Memory lifetime of soft-bounded analogue flash weights: solution key

QUESTION

A model array holds N = 1000000 charge-trap cells with normalised weights w between 0 and 1. In every update each cell is moved either up, w → w + a(1 − w), or down, w → w − aw, with equal probability. The choices are independent between cells and between updates. The updates are coarse: a = 0.2. The array has already received many updates when a pattern of N signs pᵢ = ±1 is written by one further update (+1 for up, −1 for down). After how many later updates does the pattern sink into the noise?

Conventions. The time t counts the updates after the write, so t = 0 is the moment just after it. With x = 2w − 1, the pattern is read through the sum S = Σᵢ pᵢxᵢ. The signal is the mean of S. The noise is the standard deviation of the same sum when the pᵢ are replaced by random signs uᵢ that are independent of everything written. The lifetime T is the time at which signal/noise = 1. Charge loss and read noise are left out of the model.

WRONG ATTEMPT (its answer is false)

Line 1. In terms of x, both moves read x → (1 − a)x + as, with s = +1 for up and s = −1 for down.

Line 2. The write leaves a contribution ap in a cell. Each later update multiplies it by 1 − a, so after t updates the fraction (1 − a)ᵗ remains.

Line 3. The decay time of this fraction, defined as its sum over t = 0, 1, 2, …, is 1/a.

Line 4. The array therefore remembers the pattern for T = 1/a = 5 updates.

THE SYMPTOM

The answer does not contain N, although the question asks about a sum over N cells. Test it at t = 5. By line 2 the signal is

Na(1 − a)ᵗ = 65536.

Since |x| ≤ 1, the noise cannot exceed √N = 1000. The signal is thus at least 65.5 times the noise at the moment when the pattern is said to be lost.

THE FAULTY LINE

Lines 1 to 3 are correct. Line 4 is the error: it takes the decay time of one cell's contribution for the lifetime of the array's memory. The decay time says how fast the signal shrinks. The lifetime also depends on how far the signal starts above the noise, and that distance grows with N.

MENDED DERIVATION

Step 1: signal. The later signs have mean zero and are independent of the pattern, as are the earlier ones. Only the written contribution survives in the mean of pᵢxᵢ, and it equals a(1 − a)ᵗ. Summing over the cells gives

signal = Na(1 − a)ᵗ.

Step 2: spread of one cell. After many updates the starting value has decayed away, and repeated use of line 1 gives

x = a Σₖ (1 − a)ᵏ sₖ, k = 0, 1, 2, …,

where sₖ is the sign applied k updates before the latest one. The signs are independent, with mean 0 and square 1, so

⟨x²⟩ = a² Σₖ (1 − a)²ᵏ = a²/[1 − (1 − a)²] = a/(2 − a).

Step 3: noise. For the random signs uᵢ the cross terms between cells average to zero. The variance of the sum is N⟨x²⟩, hence

noise = √[Na/(2 − a)].

Step 4: ratio. Dividing step 1 by step 3 gives

signal/noise = √[Na(2 − a)] (1 − a)ᵗ.

Step 5: lifetime. Setting the ratio to 1 and taking logarithms gives, for 0 < a < 1 and Na(2 − a) > 1,

T = ln[Na(2 − a)] / [−2 ln(1 − a)].

Step 6: numbers. For a = 0.2 and N = 1000000 the ratio runs as follows.

t = 0: signal/noise = 600
t = 5: signal/noise = 197
t = 28: signal/noise = 1.16
t = 29: signal/noise = 0.928

The crossing lies at T = 28.7 updates. The pattern is above the noise through update 28 and below it from update 29 on.

ANSWER: T = 28.7 updates.

SIZE OF THE ERROR

The wrong attempt gives 5 updates instead of 28.7. It is short by 23.7 updates, and the correct lifetime is 5.73 times the claimed one.

The missing dependence on N can be stated separately. By step 5, a tenfold larger array gains ln 10/[−2 ln(1 − a)] = 5.16 updates. This gain alone exceeds the whole lifetime claimed in line 4.

Step 4 is plotted here as signal/noise against t, with a = 0.2 held fixed, for the array in the question and for arrays ten times smaller and ten times larger. At t = 1/a all three ratios are still far above 1. Each tenfold increase in N shifts the crossing with 1 by the same 5.16 updates, while 1/a stays where it is.

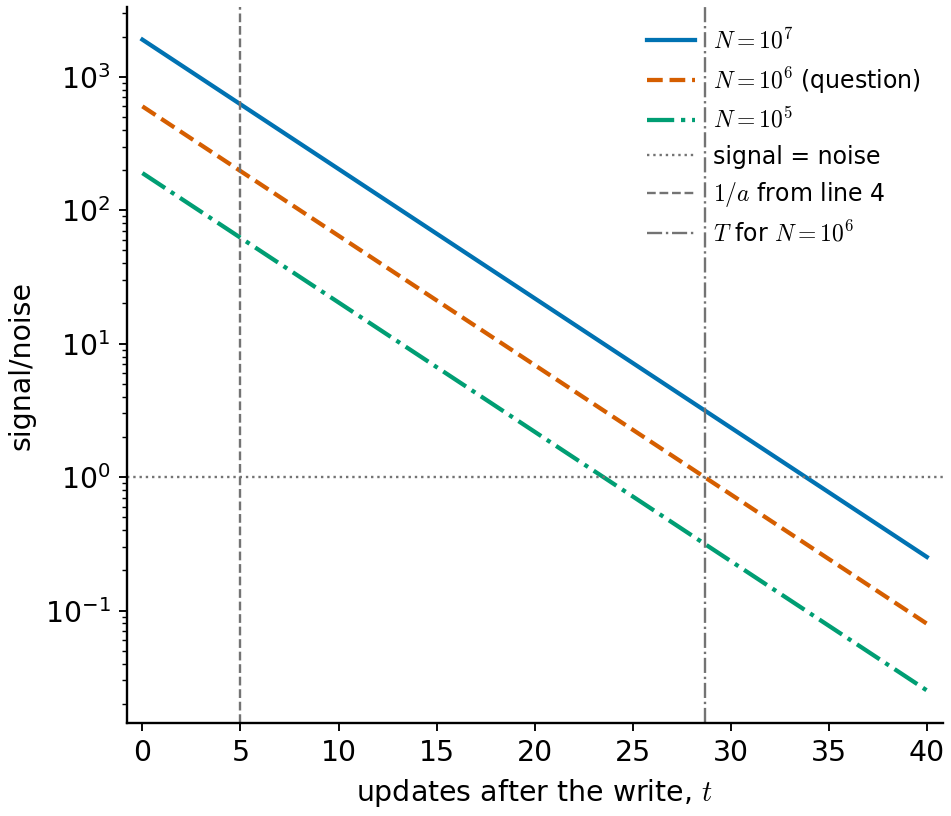

SMALL UPDATES AND THE LONGEST LIFETIME

For a ≪ 1, a(2 − a) tends to 2a and −ln(1 − a) tends to a. The results of steps 4 and 5 become

signal/noise ≈ √(2Na) exp(−at), T ≈ ln(2Na)/(2a).

At a = 0.2 this form would give 32.2 updates, which is 12.5 % too long. The full expression of step 5 is therefore used in the answer.

The small-a form has the derivative

dT/da = [1 − ln(2Na)]/(2a²).

It is positive below a = e/(2N) and negative above, so the maximum lies at a = e/(2N), where T = N/e. For large N this a is small, as the form requires.

The value N/e also bounds the full expression. Put q = (1 − a)². The squared ratio of step 4 is then N(1 − q)qᵗ. At fixed t > 0 it is largest for q = t/(t + 1), where it equals

(N/t)(1 + 1/t)^−(t + 1).

Because ln(1 + 1/t) = −ln[1 − 1/(t + 1)] > 1/(t + 1), the factor (1 + 1/t)^(t + 1) exceeds e. The squared ratio is therefore below N/(et), and it can reach 1 only if t < N/e. For the array in the question, no choice of a between 0 and 1 gives a lifetime above 3.68 × 10⁵ updates.

Line 4 fails here too. It promises a lifetime that grows without limit as a is reduced, whereas below a = e/(2N) the small-a lifetime falls: the written signal then starts too close to the noise.